**Sn and In exchange in a two-cell solder joint**

Two equal cells, L and R, with centres a distance d apart along +x, exchange In (A) and Sn (B) through one link. Both atoms have the volume Ω, every site is filled, and the joint as a whole holds equal numbers of In and Sn. The Sn fractions are therefore 1/2 − s in L and 1/2 + s in R. The link takes the mean of the two cells, so cA = cB = (1/2)/Ω there for every s.

**Flux with back stress**

Let Mi be the drift velocity per unit force and Fi the sum of the chemical, electric and thermal forces on atom i. Cross-coefficients are set to zero. A stress σ, positive in tension, adds the same force G = Ω(σR − σL)/d to both atoms:

JA = cA MA (FA + G)
JB = cB MB (FB + G)

The cells keep their volume, so Ω(JA + JB) = 0. This fixes G:

G = −(cA MA FA + cB MB FB)/(cA MA + cB MB)

Inserting G into JB gives the general statement:

JB = [cA MA cB MB/(cA MA + cB MB)] (FB − FA)

In the two-cell link the bracket becomes (1/2) MA MB/[Ω(MA + MB)]. A force added equally to both atoms changes G but not JB.

**Segregation in closed form**

Let ui be the work of the electric and thermal forces on atom i from L to R:

ui = Zi e V − Qi ΔT/T

Here e is the elementary charge, Zi the effective charge number, V the potential of L minus that of R, Qi the heat of transport and ΔT = TR − TL. For ideal mixing, with the chemical force taken at the link temperature T,

FA = (uA + kT λ)/d
FB = (uB − kT λ)/d
λ = ln[(1/2 + s)/(1/2 − s)]

Hence FB − FA = (uB − uA − 2kT λ)/d. The flux stops when λ = (uB − uA)/(2kT), which gives

s = (1/2) tanh[(uB − uA)/(4kT)]

The mobilities set the rate and cancel from the final segregation.

**Numbers at 70 °C**

Take V = 0.75 mV, ΔT = 5 K and d = 100 µm. The model parameters are all assumed:

| | In (A) | Sn (B) |
|---|---|---|
| Zi | −4 | −10 |
| Qi (meV) | 20 | 100 |
| Di (cm²/s) | 4 × 10⁻¹¹ | 10⁻¹¹ |

The common atomic volume is assumed to be Ω = 0.027 nm³, and Mi = Di/(kT).

1. The works are uA = −3.29 meV and uB = −8.96 meV. Both applied forces point toward L.
2. At s = 0 the back stress contributes Gd = 4.42 meV, or σR − σL = 26.3 MPa. The flux is JB = −2.84 × 10¹² cm⁻² s⁻¹, and JA is its opposite. In moves toward R, against its own applied force.
3. At zero flux s = −0.0239. The Sn fraction is 0.524 in L and 0.476 in R. Now Gd = −(uA + uB)/2, so σR − σL = 36.3 MPa.

The stress difference σR − σL is plotted against the diffusivity ratio DA/DB, at s = 0 and at zero flux, for 70 °C, V = 0.75 mV and ΔT = 5 K, with Zi, Qi and Ω as assumed above. At s = 0 it falls from near −uB/Ω to near −uA/Ω as In becomes the faster atom, while the zero-flux value does not depend on the ratio. The two agree at DA = DB; for faster In, as here, the stress difference starts below its final value.

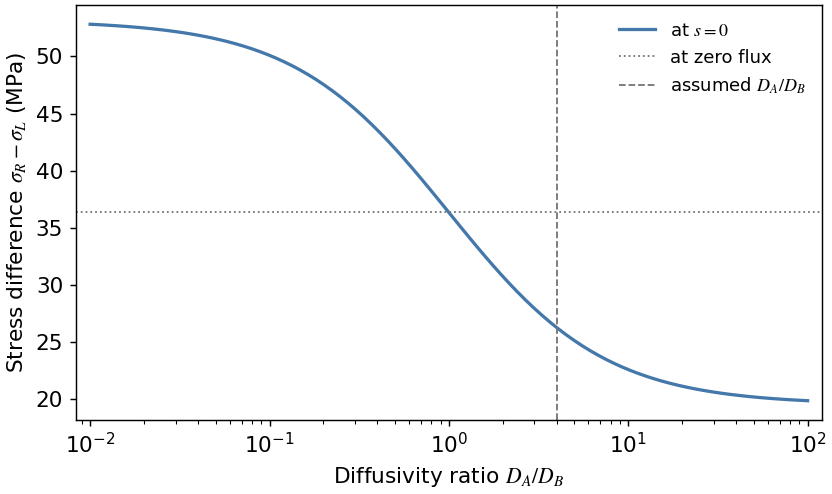

**Comparison with the continuous joint**

Let x be the Sn fraction at position z from the midpoint, with uniform applied forces and T held at its link value. Setting FB = FA in the general statement gives

d ln[x/(1 − x)]/dz = (uB − uA)/(kT d)

With x = 1/2 at z = 0, the solution is x = 1/{1 + exp[−(uB − uA)z/(kT d)]}. At z = ±d/2 this equals 1/2 ± s, with the same s as in the two cells. The two-cell model thus reproduces the continuous steady profile at the cell centres.